Linearity of the symmetric homogeneous capacitive discharge

STATEMENT

Two equal parallel plates of area A, at x = 0 (plate a) and x = d (plate b), enclose singly charged ions of uniform, constant density n. A slab of electrons, also of density n, moves between them and leaves an electron-free sheath at each plate. Both sheaths have the mean width s₀. The current from a to b is I(t) = I₁ cos ωt, and V(t) is the potential of a minus that of b. Then

V(t) = V₁ sin ωt,  V₁ = 2s₀I₁/(ε₀ωA).  (1)

This is the voltage of a single capacitor C = ε₀A/(2s₀), although each sheath voltage is quadratic in its sheath width.

If, in addition, each sheath shrinks to zero width once per period, the two amplitudes determine both model parameters:

s₀ = ε₀ωA V₁/(2I₁),  (2)
n = 2I₁²/(e ε₀ω²A² V₁).  (3)

Let r_V and r_I be the relative standard uncertainties of V₁ and I₁, with independent errors and with ω and A exactly known. To first order, the relative uncertainties of s₀ and n are

u_s = √(r_V² + r_I²),  u_n = √(r_V² + 4r_I²),  (4)

and the relative errors of s₀ and n have the covariance −(r_V² + 2r_I²).

Premises: all quantities depend on x and t alone; the field in the electron slab is zero; the alternating current crosses the sheaths as displacement current.

INVERSE PROBLEM

An argon-fed sputter-etch reactor with equal plates runs at 13.56 MHz. Its plates have an area of 500 cm² and a gap of 50 mm. The following readings are made up for this exercise and rounded as data are:

Voltage amplitude V₁: 412 V, standard uncertainty 8 V
Current amplitude I₁: 3.94 A, standard uncertainty 0.10 A

Find the mean sheath width and the ion density, with their uncertainties.

ANSWER

Equation (2) gives s₀ = 1.97 mm, with a standard uncertainty of 0.06 mm. Equation (3) gives n = 2.93 × 10¹⁵ m⁻³, with a standard uncertainty of 1.6 × 10¹⁴ m⁻³. The equivalent capacitance is C = 112 pF.

The relative uncertainties are 3.2 % for s₀ and 5.4 % for n. The correlation coefficient of the two errors is -0.96. A sheath reaches at most the width 2s₀ = 3.94 mm, which is less than the gap, so the electron slab has a positive width.

PROOF OF THE LINEARITY

Let s_a(t) and s_b(t) be the sheath widths. Gauss's law, with zero field at the edges of the slab, gives

sheath a: E = (en/ε₀)(x − s_a), 0 < x < s_a,
sheath b: E = (en/ε₀)(x − d + s_b), d − s_b < x < d.

The displacement current ε₀A ∂E/∂t must equal I in both sheaths:

I = −enA ds_a/dt = enA ds_b/dt.

Integration with the mean width s₀ yields

s_a = s₀ − s₁ sin ωt,  s_b = s₀ + s₁ sin ωt,  s₁ = I₁/(enωA).

The sum s_a + s_b = 2s₀ is therefore constant. Integrating E across the sheaths gives the voltages −en s_a²/(2ε₀) and +en s_b²/(2ε₀), and their sum is

V = (en/2ε₀)(s_b² − s_a²)
 = (en/2ε₀)(s_b + s_a)(s_b − s_a)
 = (2en s₀s₁/ε₀) sin ωt.

The terms in sin² ωt, which carry the second harmonic, are equal in s_a² and s_b² and cancel. Inserting s₁ gives (1). ∎

The phase ωt runs through one period in the plot of the two sheath voltages and their sum, with s₀ = 1.97 mm and n = 2.93 × 10¹⁵ m⁻³ from the inverse problem held fixed and with s₁ = s₀. Each sheath voltage keeps one sign and is flat where its sheath collapses, far from a sine, yet the sum is a pure sine of amplitude 412 V.

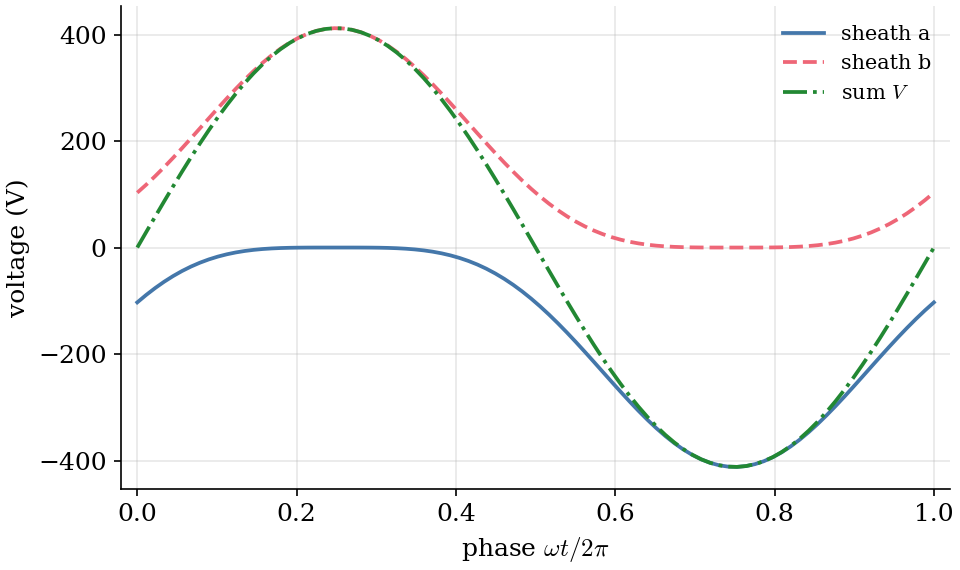

PROOF OF THE INVERSION

Solving (1) for s₀ gives (2); this step does not use the collapse of the sheaths. A sheath that just reaches zero width has s₁ = s₀, hence n = I₁/(eωA s₀). Inserting (2) gives (3). ∎

Without the collapse condition, non-negative widths still require s₁ ≤ s₀. The right-hand side of (3) is then a lower bound on n.

The linearity in (1) refers to fixed s₀. If n is fixed and the collapse condition is kept while I₁ changes, s₀ grows in proportion to I₁, and (3) gives V₁ ∝ I₁².

PROOF OF THE ERROR FORMULAS

Taking logarithms of (2) and (3) and differentiating at fixed ω and A gives

δs₀/s₀ = δV₁/V₁ − δI₁/I₁,
δn/n = 2 δI₁/I₁ − δV₁/V₁.

For independent errors the mean squares are r_V² + r_I² and r_V² + 4r_I², which proves (4). The mean product is −r_V² − 2r_I², the stated covariance. Division by u_s u_n gives the correlation coefficient. ∎

The current error enters n doubled. For the present readings it supplies 87 % of the variance of n.

The negative covariance matters when both results are used together. From (2) and (3),

n s₀² = ε₀V₁/(2e),

so the current error cancels in this product. Its relative uncertainty is r_V = 1.9 %, smaller than that of either factor.